# Liouville's theorem and the constancy of the Gibbs entropy

## The statement

**At "phase space".** A state is a point $z=(q,p)$ of $\mathbb R^{2n}$, with $n$ coordinates and $n$ momenta. It moves according to $\dot z=v(z,t)$, with $v$ continuously differentiable. An ensemble has a probability density $\rho(z,t)$ normalised to 1, and angle brackets denote averages over it. Define

$$\Lambda=\nabla\cdot v,\qquad S_G=-k\int\rho\ln(\Gamma_0\rho)\,dz .$$

Here $k$ is Boltzmann's constant. The fixed reference volume $\Gamma_0$ makes the argument of the logarithm dimensionless; changing it adds a constant to $S_G$.

**At "the theorem".** With $d\rho/dt$ the rate of change along a trajectory, the claims are

$$\frac{d\rho}{dt}=-\Lambda\rho,\qquad \frac{dS_G}{dt}=k\langle\Lambda\rangle. \tag{1}$$

A flow is Hamiltonian if $\dot q_i=\partial H/\partial p_i$ and $\dot p_i=-\partial H/\partial q_i$, with $H(q,p,t)$ twice continuously differentiable. For such a flow $\Lambda=0$, the density is constant along trajectories, and every convergent integral $\int F(\rho)\,dz$, including $S_G$, is constant in time.

## First route: a balance at fixed points of phase space

**At "probability is conserved".** The probability in a fixed region changes by the flux $\rho v$ through its boundary. Take $\rho$ positive and continuously differentiable. Gauss's theorem turns the flux into a volume integral, and since the region is arbitrary,

$$\frac{\partial\rho}{\partial t}+\nabla\cdot(\rho v)=0. \tag{2}$$

Expanding the divergence gives

$$\frac{d\rho}{dt}\equiv\frac{\partial\rho}{\partial t}+v\cdot\nabla\rho=-\Lambda\rho, \tag{3}$$

which is the first claim in (1).

**At "the divergence vanishes".** For Hamiltonian flow the mixed derivatives cancel pair by pair:

$$\Lambda=\sum_{i=1}^n\left(\frac{\partial^2H}{\partial q_i\,\partial p_i}-\frac{\partial^2H}{\partial p_i\,\partial q_i}\right)=0 .$$

Hence $d\rho/dt=0$. No time derivative of $H$ was taken, so the result holds for driven systems whose energy changes. At a fixed point the density can still vary, since $\partial\rho/\partial t=-v\cdot\nabla\rho$.

**At "any function of the density".** Let $F$ be continuously differentiable for positive arguments. Multiplying (3) by $F'(\rho)$ gives $\partial F/\partial t+v\cdot\nabla F=-\rho F'\Lambda$. Adding $F\Lambda$ to both sides completes a divergence:

$$\frac{\partial F}{\partial t}+\nabla\cdot(Fv)=(F-\rho F')\,\Lambda .$$

Integrate over a ball and let its radius grow. Assume that the flux of $Fv$ through its surface tends to zero, that the integrals converge, and that the time derivative may be taken outside. Then

$$\frac{d}{dt}\int F(\rho)\,dz=\int(F-\rho F')\,\Lambda\,dz. \tag{4}$$

For $\Lambda=0$ the right side vanishes, whatever $F$ is.

**At "in particular the entropy".** For $F=-k\rho\ln(\Gamma_0\rho)$ the derivative is $F'=-k\ln(\Gamma_0\rho)-k$. The logarithms cancel in $F-\rho F'=k\rho$, so (4) becomes $dS_G/dt=k\langle\Lambda\rangle$, the second claim in (1).

## Second route: the map from initial to final states

**At "a volume element moves with the flow".** Assume that solutions exist forwards and backwards throughout the time interval. The map $z_0\mapsto z_t$ is then one-to-one, onto and continuously differentiable. Its Jacobian matrix is $M=\partial z_t/\partial z_0$, and $J=\det M$. Differentiating the equation of motion with respect to $z_0$ gives

$$\dot M=AM,\qquad A_{ij}=\frac{\partial v_i}{\partial z_j}\bigg|_{z_t},\qquad M(0)=\mathbb 1 .$$

Over a short step $\delta$, the matrix $M$ is multiplied by $\mathbb 1+\delta A$ to first order. The terms of first order in $\det(\mathbb 1+\delta A)$ come from the product of the diagonal entries, so this determinant is $1+\delta\operatorname{tr}A+O(\delta^2)$. Since $\operatorname{tr}A=\Lambda$, it follows that $\dot J=\Lambda J$ and

$$J=\exp\int_0^t\Lambda(z_\tau,\tau)\,d\tau>0. \tag{5}$$

**At "Hamiltonian flow preserves volume".** Hamilton's equations read $\dot z=\Omega\nabla H$, with

$$\Omega=\begin{pmatrix}0&\mathbb 1\\-\mathbb 1&0\end{pmatrix},\qquad \Omega^T\Omega=\mathbb 1,\qquad\Omega^2=-\mathbb 1 .$$

Thus $A=\Omega B$, where $B$ is the symmetric matrix of second derivatives of $H$, and

$$\frac{d}{dt}\left(M^T\Omega M\right)=M^T\left(A^T\Omega+\Omega A\right)M=M^T(B-B)M=0 .$$

Therefore $M^T\Omega M=\Omega$ at all times. Taking determinants gives $J^2=1$, and positivity selects $J=1$.

**At "the density is carried along".** The members that start in a region are the members later found in its image. Changing variables in this equality of probabilities gives

$$\rho(z_t,t)\,J=\rho_0(z_0), \tag{6}$$

where $\rho_0$ is the initial density. Differentiating (6) at fixed $z_0$, with $\dot J=\Lambda J$, yields $d\rho/dt=-\Lambda\rho$. For $F(0)=0$ the same change of variables gives

$$\int F(\rho)\,dz=\int F(\rho_0/J)\,J\,dz_0 .$$

With $J=1$ the right side is the initial value of the integral.

**At "the entropy change".** For the entropy function, the factor $J$ cancels outside the logarithm and survives inside it:

$$S_G(t)-S_G(0)=k\int\rho_0\ln J\,dz_0. \tag{7}$$

The entropy change is $k$ times the mean logarithm of the volume expansion. Insert (5) and exchange the two integrations. By (6), the average of $\Lambda(z_\tau,\tau)$ over $\rho_0$ equals the average of $\Lambda$ over the density at time $\tau$. The right side of (7) is therefore $k\int_0^t\langle\Lambda\rangle\,d\tau$, and its derivative completes (1).

## What each route assumes

**At "both routes".** The motion is deterministic, no member is created or removed, and $\rho$ is the density of all the variables in a closed set of equations of motion. Hamilton's equations serve to establish $\Lambda=0$ or $J=1$; any other flow without divergence conserves the same integrals.

**At "the first route".** It uses a local conservation law and never constructs the trajectory map. It needs a positive, differentiable density, a differentiable $F$, a vanishing flux at infinity, and the exchange of time derivative and integral.

**At "the second route".** It needs an invertible, differentiable map and a finite initial entropy. For the rate in (1), $\langle|\Lambda|\rangle$ must be integrable in time and $\langle\Lambda\rangle$ continuous. It takes no gradient of $\rho$ and meets no surface term, so it covers a uniformly filled region with a sharp edge, with $0\ln0=0$. Equations (6) and (7) rest on a change of variables alone. They therefore hold also for a sudden map or a change of coordinates with $J>0$.

## Friction

**At "non-Hamiltonian flow".** Take $N$ particles in three dimensions and add $-\gamma p_i$ to each Hamiltonian $\dot p_i$, with constant $\gamma>0$ and no random force. Each of the $3N$ momentum components contributes $-\gamma$ to $\Lambda$, so

$$\frac{dS_G}{dt}=-3Nk\gamma ,$$

independently of the shape of $\rho$. For otherwise free particles of mass $m$, each component obeys $p=p_0\exp(-\gamma t)$ and $q=q_0+p_0[1-\exp(-\gamma t)]/(m\gamma)$. The Jacobian matrix is triangular, $J=\exp(-3N\gamma t)$, and (7) gives the same rate.

## An electron beam in an electrostatic lens

**At "paraxial motion".** Take non-interacting, non-relativistic electrons of mass $m$, charge $-e$ and a common total energy in a static round lens. Let $s$ be the distance along the axis, with primes now denoting $d/ds$. The axial potential $\phi(s)>0$ is measured from the level at which an electron would be at rest, so the axial momentum is $P=\sqrt{2me\phi}$.

To second order in the radius $r$, Laplace's equation gives the potential $\phi-r^2\phi''/4$. The transverse force along $x$ is then $-e\phi''x/2$. Linearising in $x$ and its momentum $p$, with $ds/dt=P/m$, gives

$$x'=\frac pP,\qquad p'=-\frac{me\phi''}{2P}\,x .$$

These are Hamilton's equations with $s$ as time and $K=p^2/(2P)+me\phi''x^2/(4P)$ as Hamiltonian. The entropy of the distribution in $(x,p)$ is thus the same in every plane along the lens.

**At "acceleration shrinks the emittance".** In terms of the slope $\theta=p/P$,

$$x'=\theta,\qquad\theta'=-\frac{\phi'}{2\phi}\,\theta-\frac{\phi''}{4\phi}\,x .$$

This flow has $\Lambda=-\phi'/(2\phi)$, which has the form of a friction term. Between planes at potentials $\phi_0$ and $\phi_1$, equations (5) and (7) give

$$J=\sqrt{\phi_0/\phi_1},\qquad\Delta S_{x\theta}=\frac k2\ln\frac{\phi_0}{\phi_1}.$$

This entropy change comes from rescaling $p$ by the varying factor $1/P$.

Define the root-mean-square emittance as $\varepsilon=\sqrt{\det\Sigma}$, where $\Sigma$ is the covariance matrix of $(x,\theta)$. A linear map sends $\Sigma$ to $M\Sigma M^T$. Hence $\varepsilon_1=J\varepsilon_0$, and $\varepsilon\sqrt\phi$ is invariant.

As a model, assume a stretch of lens with $\phi=\phi_0\exp(s/L)$ and $L$ = 5 mm, rising from 1000 V to 5000 V. Assume a centred Gaussian beam with uncorrelated widths $\sigma_x$ = 0.1 mm and $\sigma_\theta$ = 2 × 10⁻⁵ rad. Over the length of 8.05 mm the emittance falls from 2 nm rad to 0.894 nm rad, and $\Delta S_{x\theta}/k$ = −0.805 per electron.

**At "emittance measures entropy".** A centred Gaussian in $z=(x,\theta)$ has $\rho=\exp(-z^T\Sigma^{-1}z/2)/(2\pi\varepsilon)$. Since $\langle z^T\Sigma^{-1}z\rangle=2$,

$$S_{x\theta}=k\left[1+\ln\frac{2\pi\varepsilon}{\Gamma_0}\right]. \tag{8}$$

A nonlinear lens breaks this link. Model a thin aberrated lens in one plane, with equal potentials on both sides, by the map $\theta\mapsto\theta-x/f-Cx^3$ at fixed $x$, where $f$ is the focal length. Its Jacobian is 1, so by (7) the entropy is unchanged.

For the uncorrelated Gaussian beam, $\langle x^4\rangle=3\sigma_x^4$ and $\langle x^6\rangle=15\sigma_x^6$. Behind the lens,

$$\langle x\theta\rangle=-\frac{\sigma_x^2}{f}-3C\sigma_x^4,\qquad\langle\theta^2\rangle=\sigma_\theta^2+\frac{\sigma_x^2}{f^2}+\frac{6C\sigma_x^4}{f}+15C^2\sigma_x^6 .$$

The focal length cancels in the determinant, leaving

$$\varepsilon^2=\sigma_x^2\sigma_\theta^2+6C^2\sigma_x^8 .$$

With the initial beam above and an assumed $C$ = 0.01 mm$^{-3}$, the model's emittance grows by a factor of 1.58. Applied to this distorted beam, the Gaussian formula (8) exceeds the conserved Gibbs entropy by 0.458 $k$ per electron.

Each rising curve bends away from zero near $C_*=\sigma_\theta/(\sqrt6\,\sigma_x^3)$, where the two terms of $\varepsilon^2$ are equal; for the beam above, $C_*$ = 0.0082 mm$^{-3}$. These curves show the entropy change across the thin lens that (8) would assign, $(k/2)\ln(1+C^2/C_*^2)$, against $C$ for $\sigma_x$ = 0.1 mm and for half and twice that width, all at $\sigma_\theta$ = 2 × 10⁻⁵ rad. Doubling the width brings the bend to an eighth of the value of $C$, while the change of the Gibbs entropy stays zero throughout.

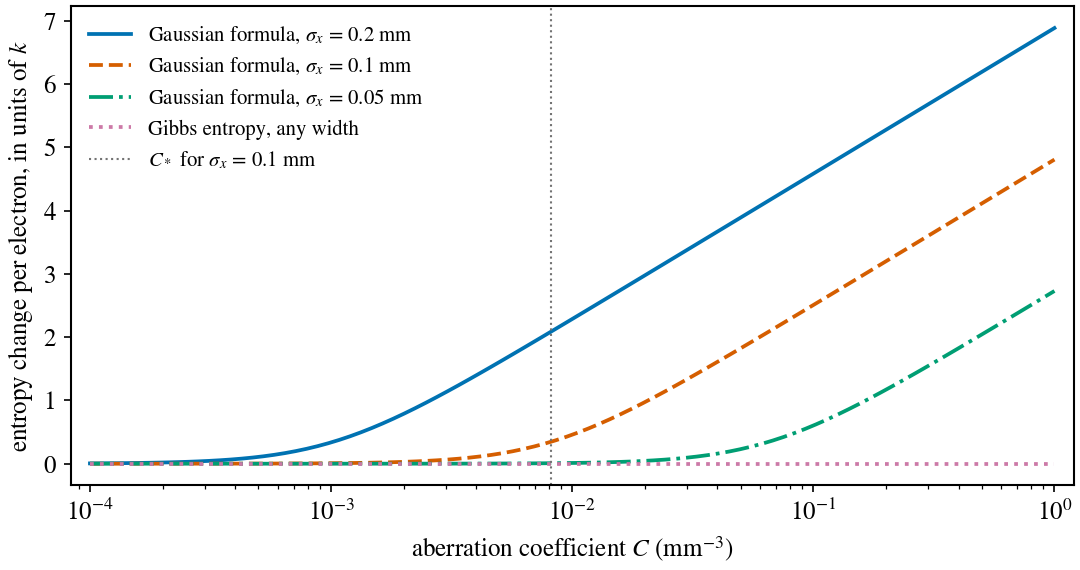

